# Moment sum rules and Lawrance–Knight deconvolution of a bright state

A bright state that is coupled to dark states shares its transition strength among several molecular eigenstates. Under the premises below, the positions and strengths of the resulting lines determine the energy of the bright state, the energies of the dark states and the magnitudes of the couplings. They also fix how population leaves the bright state in time.

## 1. Premises and conventions

1. **Closed, finite block.** The molecule is isolated. Its time-independent Hermitian Hamiltonian $H$ acts on a finite orthonormal set made of one bright state $|s\rangle$ and some dark states. Nothing couples this set to other states, so radiative decay, collisions and dissociation are absent from the model.
2. **One bright state.** All lines start from a single lower state $|g\rangle$. The dipole component $\hat d$ along the light polarisation has $\langle s|\hat d|g\rangle\neq0$, and its matrix element between $|g\rangle$ and each dark state is zero.
3. **Complete spectrum.** Every line is resolved, and its upper-state energy $E_n$ and strength $S_n=|\langle n|\hat d|g\rangle|^2$ are known, the strengths up to a common factor. Here $|n\rangle$ is a normalised eigenstate of $H$.

The index $n$ labels eigenstates and the index $j$ labels dark states. The zero of energy is arbitrary.

### Prediagonalising the dark states

The part of $H$ within the dark space is Hermitian, so a unitary change of the dark basis makes it diagonal. This leaves $|s\rangle$ and premise 2 unchanged. Call the new states $|j\rangle$ and their energies $\varepsilon_j$. We choose the phase of each $|j\rangle$ so that $v_j=\langle j|H|s\rangle$ is real and non-negative.

If several dark states have the same energy, we rotate them so that one combination carries all their coupling to $|s\rangle$. A dark state with $v_j=0$ is an eigenstate of $H$ with no line strength, and we drop it. There remain $N\ge1$ dark states with $\varepsilon_1<\dots<\varepsilon_N$ and $v_j>0$, and

$$
H=E_s|s\rangle\langle s|+\sum_{j=1}^{N}\varepsilon_j|j\rangle\langle j|+\sum_{j=1}^{N}v_j\big(|j\rangle\langle s|+|s\rangle\langle j|\big). \tag{1}
$$

### Normalised intensities

By premise 2, $\langle n|\hat d|g\rangle=\langle n|s\rangle\langle s|\hat d|g\rangle$. Completeness of the eigenstates gives $\sum_n|\langle n|s\rangle|^2=1$. The dipole factor therefore cancels on normalisation:

$$
I_n\equiv\frac{S_n}{\sum_m S_m}=|\langle s|n\rangle|^2,\qquad \sum_n I_n=1. \tag{2}
$$

The normalised intensity of a line is the fraction of bright character in its upper state.

## 2. The eigenstates

Write $|n\rangle=c_s|s\rangle+\sum_jc_j|j\rangle$. The components of $H|n\rangle=E_n|n\rangle$ are

$$
(E_n-E_s)\,c_s=\sum_jv_jc_j,\qquad (E_n-\varepsilon_j)\,c_j=v_jc_s. \tag{3}
$$

Suppose $c_s=0$. Since the $\varepsilon_j$ are distinct, the second equation allows at most one nonzero $c_j$. The first equation then forces that coefficient to vanish too, which leaves no state. Hence $c_s\neq0$, and every eigenstate gives a line.

Because $v_jc_s\neq0$, no $E_n$ coincides with any $\varepsilon_j$, and $c_j=v_jc_s/(E_n-\varepsilon_j)$. The energy thus fixes the eigenvector up to a factor, so no eigenvalue is degenerate. There are $N+1$ lines, which we order as $E_0<E_1<\dots<E_N$. Normalising the eigenvector gives

$$
I_n=\left[1+\sum_j\frac{v_j^2}{(E_n-\varepsilon_j)^2}\right]^{-1}. \tag{4}
$$

## 3. Moment sum rules

For a function $f$, the spectral decomposition $f(H)=\sum_nf(E_n)|n\rangle\langle n|$ and Eq. (2) give

$$
\sum_nI_nf(E_n)=\langle s|f(H)|s\rangle. \tag{5}
$$

The left side is computed from the spectrum and the right side from Eq. (1). With $f(H)=H$ we obtain the first sum rule:

$$
\boxed{\;\sum_nI_nE_n=E_s\;} \tag{6}
$$

The centre of gravity of the lines is the unperturbed bright-state energy, whatever the couplings are.

Define the central moments $\mu_k=\sum_nI_n(E_n-E_s)^k$ and the variance $\sigma^2=\mu_2$. With $K=H-E_s$, Eq. (5) reads $\mu_k=\langle s|K^k|s\rangle$. Applying $K$ once and then again gives

$$
K|s\rangle=\sum_jv_j|j\rangle,\qquad K^2|s\rangle=\Big(\sum_jv_j^2\Big)|s\rangle+\sum_jv_j(\varepsilon_j-E_s)|j\rangle.
$$

Since $K$ is Hermitian, $\mu_2$ is the squared norm of the first vector:

$$
\boxed{\;\sigma^2=\sum_nI_n(E_n-E_s)^2=\sum_jv_j^2\;} \tag{7}
$$

The variance is independent of the dark-state energies. These enter through $\mu_3$, the scalar product of the two vectors, and $\mu_4$, the squared norm of the second:

$$
\mu_3=\sum_jv_j^2(\varepsilon_j-E_s),\qquad \mu_4=\sigma^4+\sum_jv_j^2(\varepsilon_j-E_s)^2. \tag{8}
$$

## 4. Survival probability of the bright state

Let the molecule be in $|s\rangle$ at $t=0$. Equation (5) with $f(H)=e^{-iHt/\hbar}$ gives the amplitude to remain there, $\sum_nI_ne^{-iE_nt/\hbar}$. Its squared modulus is the survival probability

$$
P(t)=\sum_{n,m}I_nI_m\cos\frac{(E_n-E_m)t}{\hbar}, \tag{9}
$$

where the sine terms have cancelled between the pairs $(n,m)$ and $(m,n)$.

To expand the cosine we need the even moments of the energy differences. Write $E_n-E_m=(E_n-E_s)-(E_m-E_s)$ and use the binomial theorem. Terms containing $\mu_1$ vanish by Eq. (6), so

$$
\sum_{n,m}I_nI_m(E_n-E_m)^2=2\sigma^2,\qquad \sum_{n,m}I_nI_m(E_n-E_m)^4=2\mu_4+6\sigma^4.
$$

For every real $y$, Taylor's theorem gives $1-y^2/2\le\cos y\le1-y^2/2+y^4/24$. The weights $I_nI_m$ are positive and sum to one, so these inequalities can be applied term by term in Eq. (9):

$$
1-\frac{\sigma^2t^2}{\hbar^2}\;\le\;P(t)\;\le\;1-\frac{\sigma^2t^2}{\hbar^2}+\frac{(\mu_4+3\sigma^4)\,t^4}{12\hbar^4}. \tag{10}
$$

Both bounds hold at all times, and they differ by a term in $t^4$. The short-time law is therefore

$$
\boxed{\;P(t)=1-\frac{\sigma^2t^2}{\hbar^2}+O(t^4)\;} \tag{11}
$$

The initial decay has the time scale $\tau=\hbar/\sigma$, set by the summed squared couplings. Its slope at $t=0$ is zero. A rate law $e^{-kt}$ with $k>0$ starts with slope $-k$, so it cannot describe the first stage of the decay.

In an average over infinite time, the terms of Eq. (9) with $n\neq m$ vanish because the $E_n$ are distinct. This leaves

$$
\overline P=\sum_nI_n^2\;\ge\;\frac1{N+1}. \tag{12}
$$

The inequality is the Cauchy–Schwarz inequality applied to $\sum_nI_n=1$, and it becomes an equality when all intensities are equal. For any other intensities, the bright state keeps more population on average than it would under equal sharing among the $N+1$ states.

## 5. The Lawrance–Knight deconvolution

### Two forms of one function

Define the bright-state Green function $G(E)=\langle s|(E-H)^{-1}|s\rangle$ for $E\neq E_n$. Equation (5) expresses it through the spectrum:

$$
G(E)=\sum_n\frac{I_n}{E-E_n}. \tag{13}
$$

To express it through the parameters of Eq. (1), solve $(E-H)|x\rangle=|s\rangle$, whose bright component is $x_s=G(E)$. The component equations are

$$
(E-E_s)\,x_s-\sum_jv_jx_j=1,\qquad (E-\varepsilon_j)\,x_j-v_jx_s=0.
$$

For $E\neq\varepsilon_j$ the second gives $x_j=v_jx_s/(E-\varepsilon_j)$. Substitution in the first yields

$$
\frac1{G(E)}=E-E_s-\sum_j\frac{v_j^2}{E-\varepsilon_j}. \tag{14}
$$

### Dark-state energies

Near one dark level, write Eq. (14) as $1/G=-v_j^2/(E-\varepsilon_j)+R_j(E)$, where $R_j$ collects the terms that are regular at $\varepsilon_j$. Then

$$
G(E)=-\frac{E-\varepsilon_j}{v_j^2-(E-\varepsilon_j)R_j(E)}. \tag{15}
$$

By Section 2, $\varepsilon_j$ is not a pole of Eq. (13), so $G$ is continuous there and Eq. (15) gives $G(\varepsilon_j)=0$.

To see that $G$ has no further zeros, differentiate Eq. (13):

$$
G'(E)=-\sum_n\frac{I_n}{(E-E_n)^2}<0. \tag{16}
$$

Between two neighbouring lines, $G$ falls monotonically from $+\infty$ to $-\infty$ and crosses zero once. Below $E_0$ every term of Eq. (13) is negative, and above $E_N$ every term is positive. There are thus $N$ real zeros, and the $N$ dark levels account for all of them:

$$
\boxed{\;\sum_n\frac{I_n}{\varepsilon_j-E_n}=0,\qquad E_{j-1}<\varepsilon_j<E_j\;} \tag{17}
$$

Each dark level is bracketed by two adjacent lines and can be found by bisection.

### Couplings

Dividing Eq. (15) by $E-\varepsilon_j$ and letting $E\to\varepsilon_j$ gives $G'(\varepsilon_j)=-1/v_j^2$. Comparison with Eq. (16) yields

$$
\boxed{\;v_j^2=\left[\sum_n\frac{I_n}{(\varepsilon_j-E_n)^2}\right]^{-1}\;} \tag{18}
$$

Equations (6), (17) and (18) make up the Lawrance–Knight deconvolution. For two lines separated by $\Delta=E_1-E_0$, they reduce to $\varepsilon_1=I_0E_1+I_1E_0$ and $v_1^2=I_0I_1\Delta^2$.

### Existence and uniqueness

The three equations give each parameter of Eq. (1) a single value, so the solution is unique. To show that a solution exists, take any $N+1$ distinct energies with positive intensities summing to one, and form $G$ from Eq. (13).

Over a common denominator, $G$ is a polynomial of degree $N$ divided by one of degree $N+1$, both with leading coefficient one. The monotonicity argument shows that the numerator has $N$ simple real zeros $\varepsilon_j$. Polynomial division and partial fractions then give

$$
\frac1{G(E)}=E-a-\sum_j\frac{b_j}{E-\varepsilon_j},\qquad b_j=-\frac1{G'(\varepsilon_j)}>0.
$$

At large $E$, Eq. (13) expands as $G=1/E+\big(\sum_nI_nE_n\big)/E^2+O(E^{-3})$, which identifies $a=\sum_nI_nE_n$. The expression is now Eq. (14) with $E_s=a$ and real couplings $v_j=\sqrt{b_j}$. The Hamiltonian built from these values has the same $G$, hence the same poles $E_n$ and residues $I_n$.

Every such line list can therefore be deconvolved, so a successful deconvolution is no test of premise 2. Moreover, a unitary transformation within the dark space leaves $G$ unchanged. The spectrum thus determines neither the phases of the couplings nor the dark basis that preceded prediagonalisation.

## 6. Illustration: a model of the 1-butyne acetylenic CH fundamental

Take $|s\rangle$ to be one rotational level of 1-butyne with one quantum in the acetylenic CH stretch. The dark states are levels of the other vibrations with the same total angular momentum and symmetry. We assume a multiplet of five lines, so $N=4$. The positions and strengths below are assumed model values, and the results belong to this model and not to the real molecule.

Energies are quoted as wavenumbers $E/hc$, measured from an arbitrary origin within the multiplet.

| $n$ | Assumed $E_n/hc$ (cm⁻¹) | Assumed relative $S_n$ | $I_n$ |
|---|---|---|---|
| 0 | -0.060 | 1.0 | 0.05 |
| 1 | -0.030 | 3.0 | 0.15 |
| 2 | -0.010 | 8.0 | 0.40 |
| 3 | 0.020 | 6.0 | 0.30 |
| 4 | 0.070 | 2.0 | 0.10 |

**Moments.** Equation (6) places the bright state at 0.0015 cm⁻¹. The variance of the lines is 9.63 × 10⁻⁴ cm⁻², so $\sigma/hc$ is 0.0310 cm⁻¹.

**Deconvolution.** Solving Eq. (17) in each of the four gaps and inserting the roots in Eq. (18) gives:

| $j$ | $\varepsilon_j/hc$ (cm⁻¹) | $v_j/hc$ (cm⁻¹) |
|---|---|---|
| 1 | -0.0573 | 0.0117 |
| 2 | -0.0254 | 0.0106 |
| 3 | 0.0081 | 0.0170 |
| 4 | 0.0631 | 0.0206 |

The squared couplings sum to 9.63 × 10⁻⁴ cm⁻², in agreement with Eq. (7). The third central moment is 1.71 × 10⁻⁵ cm⁻³ from the lines and 1.71 × 10⁻⁵ cm⁻³ from Eq. (8). Diagonalising Eq. (1) with these parameters returns the five line positions, and Eq. (4) returns their intensities.

The largest coupling belongs to level $j=4$, although the line nearest to it carries a fraction of just 0.10 of the intensity. A weak line therefore need not signal a weak coupling.

**Dynamics.** The initial time scale $\tau=\hbar/\sigma$ is 171 ps. At a time of 80 ps, Eq. (9) gives a survival probability of 0.8050. This lies between the bounds of Eq. (10), which are 0.7814 (the quadratic law) and 0.8067. By Eq. (12), the time-averaged population of the bright state is 0.285, larger than the value $1/5$ for equal sharing among the five states.

The plot below shows $P(t)$ from Eq. (9) for the five assumed lines, together with the two bounds of Eq. (10), which are cut off where they leave the range from 0 to 1. All three curves start with zero slope and stay close together at first, but the bounds have moved far apart by $t=\tau$. Later $P(t)$ falls well below its time average of 0.285 and then rises again as population returns from the dark states.

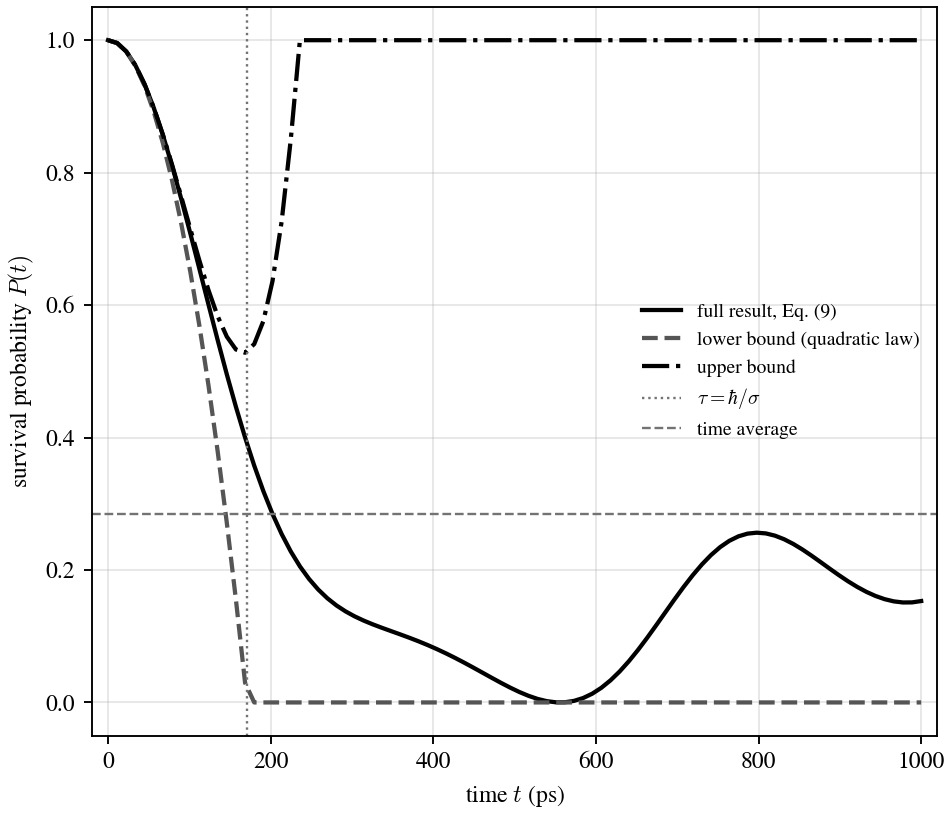

